# Appendix. Limits and scaling of the corner residual in edge-based mask decomposition

## A.1 The residual

Let the scalar near field of a thick EUV mask be normalised to the field of the unpatterned mirror, with time factor $e^{-i\omega t}$ and the transverse phase of the specular wave divided out. Lengths refer to the mask. The premise is that the field separates:

$$E(x,y)=[g(x)+a(x)]\,[h(y)+b(y)].$$

Here $g$ and $h$ are thin-mask functions, and $a$ and $b$ are absolutely integrable edge corrections. The edge-based decomposition adds each correction, weighted by the thin-mask function of the other coordinate, to form the edge sum $E_e=gh+ah+gb$. Subtraction leaves

$$R=E-E_e=a(x)\,b(y).\tag{1}$$

With $\tilde a(u)=\int a(x)e^{-iux}dx$, and likewise in $y$, the spectrum is $\tilde R(u,v)=\tilde a(u)\tilde b(v)$. Its zero-frequency amplitude is the complex area

$$\tilde R(0,0)=\int a\,dx\int b\,dy.\tag{2}$$

## A.2 Model and dimensionless groups

Take the end of a reflecting line on a black background: $g=1$ for $|x|<w/2$ and $h=1$ for $y>0$, both zero elsewhere. Every edge is assumed to carry the same correction, with strength $\delta$ and range $\ell$ independent of $w$:

$$a=\delta\,[f(x-w/2)+f(x+w/2)],\qquad b=\delta f(y),\qquad f(s)=\frac{e^{-|s|/\ell}}{2\ell}.$$

Write $\delta=-de^{i\varphi}$ with $d>0$. For $\varphi=0$ the correction removes as much integrated field as moving the edge inward by $d$. Equation (2) gives $2\delta^2$, or $\delta^2$ per corner.

Imaging is coherent and in focus, through a square pupil $|u|,|v|\le\kappa=2\pi\,\mathrm{NA}/(M\lambda)$. Here $\lambda$ is the wavelength, NA the wafer-side numerical aperture and $M$ the reduction.

The four lengths $w$, $d$, $\ell$ and $1/\kappa$ form three ratios, the first of which also carries the phase:

$$\epsilon=\frac{2\delta}{w},\qquad p=\frac{\kappa w}{2},\qquad r=\kappa\ell.$$

A displacement caused by $R$ is therefore $w$ times a function of $\epsilon$, $p$ and $r$. Since $R$ is quadratic in $\delta$, its scale at small $d$ is $d^2/w$.

## A.3 Zero frequency: width and length

Give the line a finite length $L$, hence four corners, and put $\epsilon_L=2\delta/L$. The full zero-frequency amplitude is

$$(w+2\delta)(L+2\delta)=wL+2\delta(w+L)+4\delta^2,$$

a sum of area, perimeter and corner terms. The corner term is $2d/(w+L)$ of the perimeter term in modulus. It exceeds a fraction $\tau$ of the area term when $L<L_\tau=4d^2/(\tau w)$.

The relative error of the edge sum is

$$\eta=\left|\frac{\epsilon\,\epsilon_L}{(1+\epsilon)(1+\epsilon_L)}\right|.\tag{3}$$

For $|\epsilon|,|\epsilon_L|\ll1$, expanding the denominator gives $\eta\simeq|\epsilon\epsilon_L|[1-\mathrm{Re}(\epsilon+\epsilon_L)]$, which falls inversely with area. For $|\epsilon|\gg1$ the error saturates as $\eta\simeq|\epsilon_L/(1+\epsilon_L)|\,[1-\mathrm{Re}(1/\epsilon)]$. The crossover is at $w=2d$. By symmetry the same holds for the length, with crossover $L=2d$.

## A.4 Spatial frequency

For the single line end, $\tilde f(u)=1/(1+u^2\ell^2)$ gives

$$\tilde R(u,v)=\frac{2\delta^2\cos(uw/2)}{(1+u^2\ell^2)(1+v^2\ell^2)}.\tag{4}$$

At low frequency the two corners act as one point source:

$$\tilde R\simeq2\delta^2\left[1-\left(\frac{w^2}{8}+\ell^2\right)u^2-\ell^2v^2\right].$$

They first cancel at $|u|=\pi/w$. Beyond the second scale, $|u|,|v|\gg1/\ell$,

$$\tilde R\simeq\frac{2\delta^2\cos(uw/2)}{\ell^4u^2v^2}\left[1-\frac{1}{u^2\ell^2}-\frac{1}{v^2\ell^2}\right].$$

## A.5 Displacement of the imaged line end

The square pupil filters each factor separately. Define

$$J(p,r)=\int_0^1\frac{\cos pt}{1+r^2t^2}\,dt,\qquad T=J(0,r)=\frac{\arctan r}{r},\qquad F=\frac{p\,J(p,r)}{\mathrm{Si}\,p},$$

where $\mathrm{Si}\,p=\int_0^p(\sin t/t)\,dt$. On the axis $x=0$, filtering turns $g$ into $G=(2/\pi)\,\mathrm{Si}\,p$ and $a$ into $\rho G$, with $\rho=\epsilon F$. It turns $h$ into $H(y)=1/2+\mathrm{Si}(\kappa y)/\pi$ and $f$ into $k(y)=(\kappa/\pi)J(\kappa y,r)$.

Far from the end, both images approach $G(1+\rho)$, taken to be nonzero. Divided by this value, the full image and the edge-sum image are

$$H+\delta k\qquad\text{and}\qquad H+\delta_e k,\qquad \delta_e=\frac{\delta}{1+\rho}.\tag{5}$$

On the axis, omitting the corners thus amounts to replacing the strength of the end edge by $\delta_e$.

Define the line end $Y(\delta)$ as the root of $|H+\delta k|=1/2$ nearest $y=0$. For $\kappa d\ll1$, insert $H=1/2+\kappa y/\pi+O(y^3)$ and $k=\kappa T/\pi+O(y^2)$ to obtain

$$Y(\delta)=-T\,\mathrm{Re}\,\delta-\frac{\kappa T^2}{\pi}(\mathrm{Im}\,\delta)^2+O(d^3).\tag{6}$$

The placement error is $\Delta=Y(\delta_e)-Y(\delta)$, positive when the edge sum makes the line too short. For $|\rho|\ll1$, substitute $\delta_e=\delta(1-\rho+\rho^2-\dots)$. The cubic terms of (6) cancel in the difference up to fourth order, so

$$\Delta=\frac{2d^2FT}{w}\left[\cos2\varphi+\frac{2dF}{w}\cos3\varphi-\frac{2\kappa dT}{\pi}\sin\varphi\sin2\varphi\right]+O(d^4).\tag{7}$$

Call the leading term $\Delta_0=(2d^2/w)\,FT\cos2\varphi$.

## A.6 Regimes of the placement error

**Edge strength.** For $|\rho|\ll1$ the error is quadratic in $d$, with the cubic correction in (7). For arbitrary $\rho$, with $\kappa d$ and $\kappa|\delta_e|$ small, the linear term of (6) gives $\Delta\simeq T\,\mathrm{Re}[\delta\rho/(1+\rho)]$. For $|\rho|\gg1$ this becomes

$$\Delta\simeq-T\left(d\cos\varphi+\frac{w}{2F}\right).$$

The growth as $1/w$ therefore stops, and the edge sum loses the whole end correction as $w\to0$. The crossover $|\rho|=1$ lies at $w=2d|F|$.

**Edge phase.** The term $\Delta_0$ vanishes at $\varphi=\pi/4$, where (7) leaves

$$\Delta\simeq-\frac{2\sqrt2\,d^3FT}{w}\left(\frac Fw+\frac{\kappa T}{\pi}\right).$$

Nearby, $\cos2\varphi\simeq-2(\varphi-\pi/4)$. The cubic term thus dominates within a phase interval of half-width $\varphi_\times=(d/\sqrt2)\,|F/w+\kappa T/\pi|$.

The remaining limits concern the factor $FT$ in $\Delta_0$, with the limit of small $d$ taken first.

**Line width.** For $r\to0$, $T=1$ and $F=\sin p/\mathrm{Si}\,p$. The power series, and the expansion $\mathrm{Si}\,p=\pi/2-\cos p/p+O(p^{-2})$, give

$$F\simeq1-\frac{p^2}{9}\quad(p\ll1),\qquad F\simeq\frac2\pi\sin p\left[1+\frac{2\cos p}{\pi p}\right]\quad(p\gg1).$$

The error falls as $1/w$ for an unresolved line and oscillates within a $1/w$ envelope for a resolved one. The first sign change, at $p=\pi$ or $w=M\lambda/\mathrm{NA}$, marks the crossover.

**Edge range.** For $r\ll1$, expanding the integrand gives $T\simeq1-r^2/3$ and

$$J\simeq\frac{\sin p}{p}-r^2\left(\frac{\sin p}{p}+\frac{2\cos p}{p^2}-\frac{2\sin p}{p^3}\right).$$

For $r\to\infty$ at fixed $p$, $T\simeq\pi/(2r)-1/r^2$. In $T-J=\int_0^1(1-\cos pt)\,dt/(1+r^2t^2)$ the denominator may be replaced by $r^2t^2$ at leading order. This gives $J\simeq\pi/(2r)-(\cos p+p\,\mathrm{Si}\,p)/r^2$ and

$$FT\simeq\frac{\pi^2p}{4r^2\,\mathrm{Si}\,p}\left[1-\frac{2(1+\cos p+p\,\mathrm{Si}\,p)}{\pi r}\right].$$

At fixed $\delta$ the error then falls as $\ell^{-2}$. The two leading forms of $T$ meet at $r=\pi/2$, or $\ell=M\lambda/(4\,\mathrm{NA})$.

**Aperture.** Changing $\kappa$ scales $p$ and $r$ together. For small $\kappa$,

$$FT\simeq1-\frac{p^2}{9}-\frac{2r^2}{3}=1-\frac{\kappa^2}{\kappa_\times^2},\qquad\kappa_\times^{-2}=\frac{w^2}{36}+\frac{2\ell^2}{3},$$

which defines the crossover $\kappa_\times$. As $\kappa\to0$, $\Delta_0$ tends to $\mathrm{Re}\,\tilde R(0,0)/w$, the real part of the corner area divided by the line width.

For large $\kappa$, extending the integral $J$ to infinity gives

$$F=\frac{w}{2\ell}\,e^{-w/2\ell}\left[1+\frac{2\cos p}{\pi p}\right]+O(\kappa^{-2}).$$

Since $T\simeq\pi/(2r)$, the error $\Delta_0$ then falls as $1/\kappa$.

## A.7 The end of a 64 nm line

Take a mask width of 64 nm, a wavelength of 13.5 nm, NA = 0.33 and $M$ = 4. The assumed edge parameters are $d$ = 5 nm, $\varphi$ = 20° and $\ell$ = 8 nm, so the following results are those of the model.

The groups are $|\epsilon|$ = 0.156, $p$ = 1.23 and $r$ = 0.307, with $T$ = 0.970. The width lies between the saturation scale $2d$ = 10 nm and the resolution scale of 164 nm. The range is below its crossover of 40.9 nm. The aperture crossover corresponds to NA = 0.687, and $\varphi_\times$ is 5.0°.

The omitted area $|\tilde R(0,0)|$ is 50 nm². At the pupil edge $(\kappa,0)$, equation (4) has fallen to 0.307 of this value. For $L$ = 256 nm, the corner term is 3.12% of the perimeter term and $\eta$ is 0.741%. A tolerance $\tau$ of 1% gives $L_\tau$ = 156 nm.

The table compares $\Delta_0$ with the error $\Delta$ found by solving the threshold condition numerically for both fields in (5).

| $w$ (nm) | $p$ | $F$ | $\Delta_0$ (nm) | $\Delta$ (nm) |
|---|---|---|---|---|
| 32 | 0.614 | 0.931 | 1.08 | 1.20 |
| 64 | 1.23 | 0.814 | 0.473 | 0.486 |
| 128 | 2.46 | 0.368 | 0.107 | 0.104 |
| 256 | 4.91 | −0.578 | −0.0840 | −0.0793 |

The widest line lies beyond the first sign change. For the 64 nm line, equation (7) gives 0.496 nm. The full field pulls the end back by 4.51 nm, and the edge sum overestimates this by 10.8%, which is 0.486 nm on the mask and 0.122 nm on the wafer.

The line width $w$ is varied in the figure, which compares $|\Delta|$ with $|\Delta_0|$ at $d$ = 5 nm, $\varphi$ = 20°, $\ell$ = 8 nm and NA = 0.33; the sharp dips mark changes of sign. Well above $2d$ the leading term follows the numerical result, including the sign change near $M\lambda/\mathrm{NA}$ = 164 nm. Near $2d$ the two part: $\Delta_0$ keeps growing as $1/w$ for narrower lines, whereas $\Delta$ turns negative and its modulus tends to the whole pull-back of 4.51 nm.

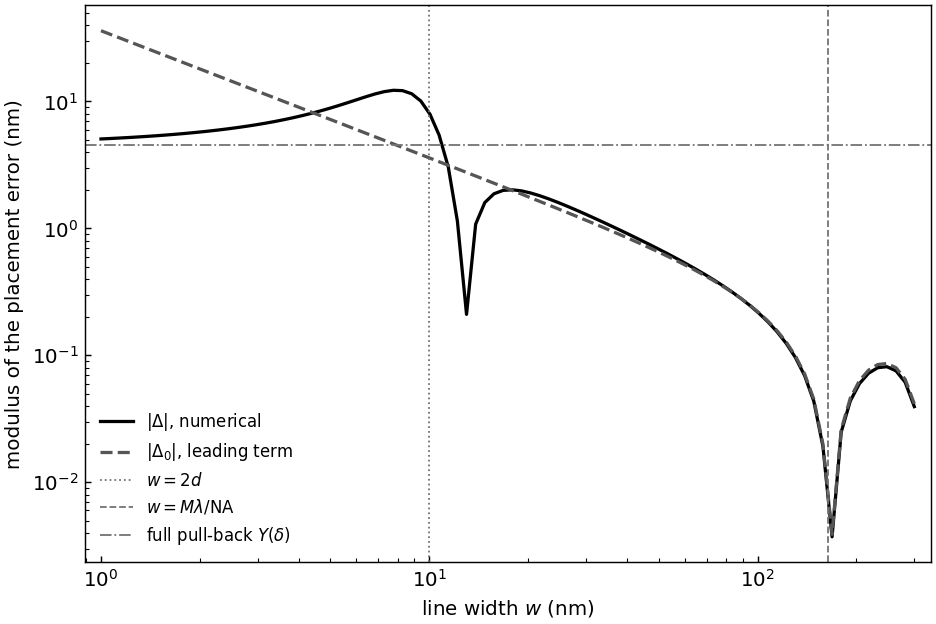

